# Response of a nearly empty bubbler to changes in its operation

## Saturation of a rising bubble

A bubbler delivers a liquid precursor by passing a carrier gas through it. Each bubble takes up vapour while it rises, so the delivery depends on how much liquid stands above the gas inlet. We describe the uptake with five premises.

1. The liquid is pure and has a uniform temperature $T$. Its vapour pressure $p_s$ is a function of $T$ alone, and the carrier does not dissolve in it.
2. The gas is ideal, at the temperature $T$ and at a uniform total pressure $P$. Hydrostatic and capillary pressures are dropped.
3. The vapour is dilute, $p_s/P\ll 1$. The delivery is taken to first order in this ratio, and the swelling of a bubble by the vapour is dropped.
4. The bubbles are independent spheres of constant diameter $d$. They rise at a constant speed $u$ through the height $h$ from the inlet to the surface. They start free of vapour and take it up during the rise, with no uptake during their formation or in the headspace.
5. At the bubble wall the vapour has its equilibrium concentration $c_s=p_s/(RT)$, where $R$ is the gas constant. The molar flux into the bubble is $k(c_s-c)$, where $c$ is the mean concentration in the bubble and the gas-side transfer coefficient $k$ is constant during the rise.

A bubble has the volume $\pi d^3/6$ and the area $\pi d^2$, so its vapour balance is

$$
\frac{\pi d^3}{6}\,\frac{dc}{dt}=\pi d^2\,k\,(c_s-c).
$$

With $c(0)=0$ the solution is $c=c_s[1-\exp(-6kt/d)]$. The bubble reaches the surface at $t=h/u$. Its exit saturation, or saturation efficiency, $\eta=c/c_s$ is therefore

$$
\eta=1-e^{-N},\qquad N=\frac{6kh}{du}. \tag{1}
$$

The number of transfer units $N$ is the ratio of the rise time $h/u$ to the filling time $d/(6k)$. The shortfall from saturation, $\varepsilon=1-\eta=e^{-N}$, falls by a factor $e$ over each length $\ell=du/(6k)$ of the path. The height needed to bring it down to a chosen value $\varepsilon_*$ is

$$
h_*=\frac{du}{6k}\,\ln\frac{1}{\varepsilon_*}. \tag{2}
$$

A molar carrier flow $\dot n_c$ produces bubbles at the frequency

$$
f=\frac{\dot n_cRT/P}{\pi d^3/6}.
$$

Each bubble carries off the amount $\eta c_s\pi d^3/6$, so the molar delivery rate of the precursor is

$$
J=\dot n_c\,\frac{p_s}{P}\,\eta . \tag{3}
$$

## The question

A model of a trimethylgallium bubbler has $h=$ 1 cm of liquid left above its inlet. It runs at $T=$ 260 K and $P=$ 100 kPa with a carrier flow of 3.0 × 10⁻⁵ mol/s. For the liquid we assume a vapour pressure of 5 kPa at this temperature and a constant molar enthalpy of vaporisation $\Delta H=$ 35 kJ/mol. For the bubbles we assume $d=$ 5 mm, $u=$ 20 cm/s and $k=$ 5 cm/s. These are round model parameters, and all the results below belong to the model.

Predict the sign and size of the response of $\eta$ and $J$, first by reasoning and then by calculation, when

- **A.** the liquid height falls to half its value;
- **B.** the liquid height is doubled by refilling;
- **C.** a different inlet makes the bubble diameter larger by a factor 1.2;
- **D.** the carrier flow is doubled, either at fixed bubble diameter (D1) or at fixed bubble frequency (D2);
- **E.** the total pressure is doubled;
- **F.** the temperature is raised by 5 K.

Each change starts from the same initial state. Of $h$, $d$, $\dot n_c$, $P$ and $T$, those not named stay fixed, except that $d$ follows the flow in D2.

To link $k$ and $u$ to these variables, make three further assumptions. First, the Sherwood number $\mathrm{Sh}=kd/D$ is the same in all states, where $D$ is the diffusion coefficient of the vapour in the carrier. Second, $D\propto T^{3/2}/P$, as in the kinetic theory of a dilute gas of hard spheres. Third, the drag coefficient $C_D$ is constant and the weight of the gas is dropped. For a liquid of density $\rho$ and a gravitational acceleration $g$, the balance of buoyancy and drag then reads

$$
\rho g\,\frac{\pi d^3}{6}=C_D\,\frac{\pi d^2}{4}\,\frac{\rho u^2}{2},
\qquad\text{so that}\qquad
u=\sqrt{\frac{4gd}{3C_D}} .
$$

Inserting $k\propto T^{3/2}/(Pd)$ and $u\propto d^{1/2}$ in Eq. (1) gives

$$
N\propto\frac{h\,T^{3/2}}{P\,d^{5/2}} . \tag{4}
$$

## The initial state and a rule for predictions

A subscript 0 marks the initial state and a prime marks a changed one. The rise time is 0.0500 s, the filling time is 0.0167 s, and $\ell=$ 3.33 mm. Hence $N_0=$ 3, $\varepsilon_0=$ 0.0498 and $\eta_0=$ 0.950. With $p_s/P=$ 0.050, the delivery is $J_0=$ 1.43 × 10⁻⁶ mol/s. A target shortfall $\varepsilon_*=$ 0.01 requires $h_*=$ 1.54 cm, which is more liquid than remains.

Any of the changes multiplies $N$ by some factor $r$. By Eq. (1), it raises the shortfall to the power $r$:

$$
\varepsilon'=\varepsilon_0^{\,r},\qquad
\frac{\eta'}{\eta_0}=\frac{1-\varepsilon_0^{\,r}}{1-\varepsilon_0}. \tag{5}
$$

For predictions we use the logarithmic sensitivity

$$
S=\frac{d\ln\eta}{d\ln N}=\frac{N}{e^N-1}
=\left(1+\frac{N}{2!}+\frac{N^2}{3!}+\dots\right)^{-1}. \tag{6}
$$

Every term of the series is positive, so $S$ falls monotonically from 1 at small $N$ towards 0 at large $N$. In the initial state $S_0=$ 0.157: a small relative change in $N$ gives a relative change in $\eta$ of the same sign and about one sixth of the size.

The quantity $\ln(\eta'/\eta_0)$ is the integral of $S$ over $\ln N$ from $N_0$ to $rN_0$. When $N$ decreases, $S$ lies between $S_0$ and 1 along the way. When $N$ increases, $S$ lies between 0 and $S_0$. It follows that

$$
r<\frac{\eta'}{\eta_0}<r^{S_0}\quad (r<1),\qquad
1<\frac{\eta'}{\eta_0}<r^{S_0}\quad (r>1). \tag{7}
$$

The estimate $r^{S_0}$ thus understates a loss and overstates a gain.

The saturation drops steeply when $N$ is reduced but levels off at $1/\eta_0=$ 1.052 when $N$ is increased, so the estimate $r^{S_0}$ follows it closely only near $r=1$. The figure shows $\eta'/\eta_0$ from Eq. (5) against $r$ for $N_0=$ 3, between the two bounds of Eq. (7). Every change considered below lies on this one exact curve, and the vertical lines mark the halved and the doubled liquid height.

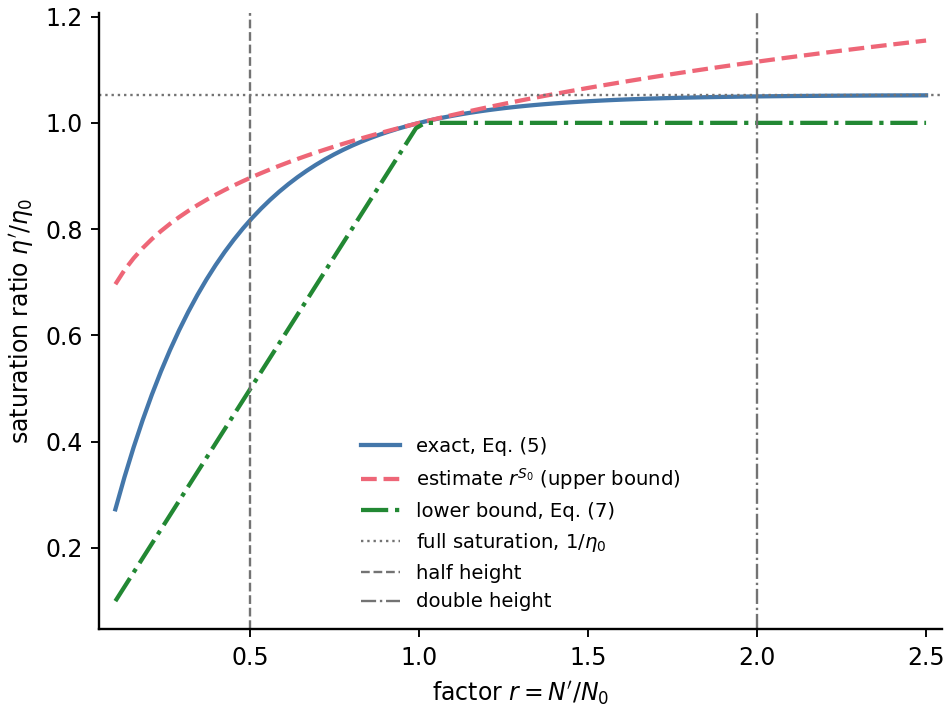

## A. Half the liquid height

**Reasoning.** The bubbles have half as long to fill, so $r=1/2$ and $\eta$ falls. The lost part of the path is the later part, where the driving difference $c_s-c$ is smallest, so the loss is less than one half. By Eq. (7) it exceeds $1-2^{-S_0}$, or 10.3 %. The other factors of Eq. (3) are unchanged, and $J$ falls in the same proportion as $\eta$.

**Calculation.** Equation (5) gives $\varepsilon'=\sqrt{\varepsilon_0}=$ 0.223 and

$$
\frac{\eta'}{\eta_0}=\frac{1-\sqrt{\varepsilon_0}}{1-\varepsilon_0}=\frac{1}{1+\sqrt{\varepsilon_0}} .
$$

The delivery drops by 18.2 %. The same formula applied to a fill of 5 cm gives a drop of 0.0553 % on halving the height. The nearly empty bubbler responds more than a hundred times as strongly to the same relative change.

## B. Twice the liquid height

**Reasoning.** Now $r=2$ and $\eta$ rises. Since $\eta$ cannot exceed 1, the gain is below $1/\eta_0-1$, or 5.24 %, which is a tighter limit here than Eq. (7). The added layer removes the fraction $\eta_0$ of the remaining shortfall, so the gain should come close to this limit.

**Calculation.** The shortfall becomes $\varepsilon'=\varepsilon_0^2=$ 0.00248, and $\eta'/\eta_0=1+\varepsilon_0$. Both $\eta$ and $J$ rise by 4.98 %, and the target $\varepsilon_*$ is met. The response is asymmetric: halving the height costs 3.66 times as much as doubling it gains.

## C. Larger bubbles

**Reasoning.** Three effects act in the same direction. The area per volume falls as $d^{-1}$, the transfer coefficient falls as $d^{-1}$, and the rise time falls as $d^{-1/2}$. Together they give $r=(d'/d_0)^{-5/2}=$ 0.634. Equation (7) predicts that $\eta$ and $J$ fall by more than 6.91 % and by less than 36.6 %.

**Calculation.** The new state has $d'=$ 6 mm, $k'=$ 4.17 cm/s and $u'=$ 21.9 cm/s. Equation (1) gives $N'=$ 1.90 and $\eta'=$ 0.851, a loss of 10.5 %. With $k$ and $u$ held at their initial values, the change in area per volume would by itself cost 3.40 %, less than half of the full loss. By Eq. (2), the height required for the target grows by the factor $1/r$, to 2.42 cm.

## D. Twice the carrier flow

**Reasoning.** The flow does not appear in Eq. (1), so it affects $\eta$ to the extent that it alters the individual bubble. In D1 there are twice as many identical bubbles: $\eta$ is unchanged and $J$ doubles. In D2 each bubble has twice the volume, so $d\propto\dot n_c^{1/3}$ and Eq. (4) gives $N\propto\dot n_c^{-5/6}$. More gas then leaves the bubbler, but it is less saturated. The net response is

$$
\frac{d\ln J}{d\ln\dot n_c}=1-\frac56\,S ,
$$

which is positive because $S<1$. Equation (7) places $J'/J_0$ between $2^{1/6}$ and $2^{1-5S_0/6}$, that is, between 1.12 and 1.83.

**Calculation.** In D2 the diameter becomes 6.30 mm and $r=2^{-5/6}=$ 0.561. Then $N'=$ 1.68, $\eta'=$ 0.814 and $J'/J_0=$ 1.71. The delivery is 14.3 % below the doubled value of D1.

## E. Twice the total pressure

**Reasoning.** Pressure enters twice, with the same sign. At fixed molar flow the volume of gas passing through the liquid halves, which halves the factor $p_s/P$ in Eq. (3). The diffusion coefficient also halves, and $k$ with it, so $r=1/2$. The combined sensitivity is

$$
\frac{d\ln J}{d\ln P}=-(1+S).
$$

The delivery should fall to less than half, with $J'/J_0$ between $1/4$ and $2^{-(1+S_0)}=$ 0.448.

**Calculation.** Equation (1) contains $k$ and $h$ as a product, so halving $k$ gives the same saturation as in A, $\eta'=$ 0.777. The delivery ratio is

$$
\frac{J'}{J_0}=\frac{1}{2\left(1+\sqrt{\varepsilon_0}\right)},
$$

which equals 0.409. The required height doubles to 3.07 cm.

## F. A warmer liquid

**Reasoning.** A higher vapour pressure raises the flux into a bubble and the amount needed to saturate it in the same proportion, so $p_s$ cancels from $\eta$. The saturation responds through $k\propto T^{3/2}$, whereas the delivery also contains $p_s$ as a factor. The Clausius–Clapeyron equation for an ideal vapour, with the volume of the liquid dropped, is $d\ln p_s/dT=\Delta H/(RT^2)$. Hence

$$
\frac{d\ln J}{dT}=\frac{\Delta H}{RT^2}+\frac{3S}{2T}.
$$

In the initial state the two terms are 6.23 % and 0.0907 % per kelvin. Both are positive, and the first is more than fifty times the second. Holding them constant over the interval predicts $J'/J_0\approx$ 1.37. This is an overestimate, because both terms decrease as $T$ rises.

**Calculation.** Integration at constant $\Delta H$ gives

$$
\frac{p_s(T')}{p_s(T_0)}=\exp\left[\frac{\Delta H}{R}\left(\frac1{T_0}-\frac1{T'}\right)\right], \tag{8}
$$

which equals 1.357. With $r=(T'/T_0)^{3/2}=$ 1.029, the saturation rises by 0.436 %, and $J'/J_0=$ 1.363.

## The responses compared

The last column gives the height from Eq. (2) for the target $\varepsilon_*=$ 0.01.

| Change | $r$ | $\eta'$ | Estimate $r^{S_0}$ | $\eta'/\eta_0$ | $J'/J_0$ | $h_*$ (cm) |
|---|---|---|---|---|---|---|
| None | 1 | 0.950 | 1 | 1 | 1 | 1.54 |
| A: half height | 1/2 | 0.777 | 0.897 | 0.818 | 0.818 | 1.54 |
| B: double height | 2 | 0.998 | 1.115 | 1.050 | 1.050 | 1.54 |
| C: larger bubbles | 0.634 | 0.851 | 0.931 | 0.895 | 0.895 | 2.42 |
| D1: double flow, fixed $d$ | 1 | 0.950 | 1 | 1 | 2 | 1.54 |
| D2: double flow, fixed $f$ | 0.561 | 0.814 | 0.913 | 0.857 | 1.714 | 2.74 |
| E: double pressure | 1/2 | 0.777 | 0.897 | 0.818 | 0.409 | 3.07 |
| F: warmer liquid | 1.029 | 0.954 | 1.005 | 1.004 | 1.363 | 1.49 |

The loss of delivery in A can be offset by either of the changes D1 and F, taken at a suitable size. At fixed bubble diameter the flow must rise by the factor $1+\sqrt{\varepsilon_0}=$ 1.22. Alternatively, the temperature must rise to the value $T'$ that solves

$$
\frac{p_s(T')}{p_s(T_0)}\left\{1-\exp\left[-\frac{N_0}{2}\left(\frac{T'}{T_0}\right)^{3/2}\right]\right\}=\eta_0 .
$$

With Eq. (8), this requires a warming of 3.15 K.

Since $N\propto h$, the sensitivity of the delivery to a further fall in level is $d\ln J/d\ln h=S$. It is 0.431 after the flow correction and 0.424 after the temperature correction, in both cases more than twice the initial value of 0.157. By Eq. (6), restoring the initial sensitivity requires restoring $N$, which according to Eq. (4) can be done with more liquid, smaller bubbles or a lower total pressure.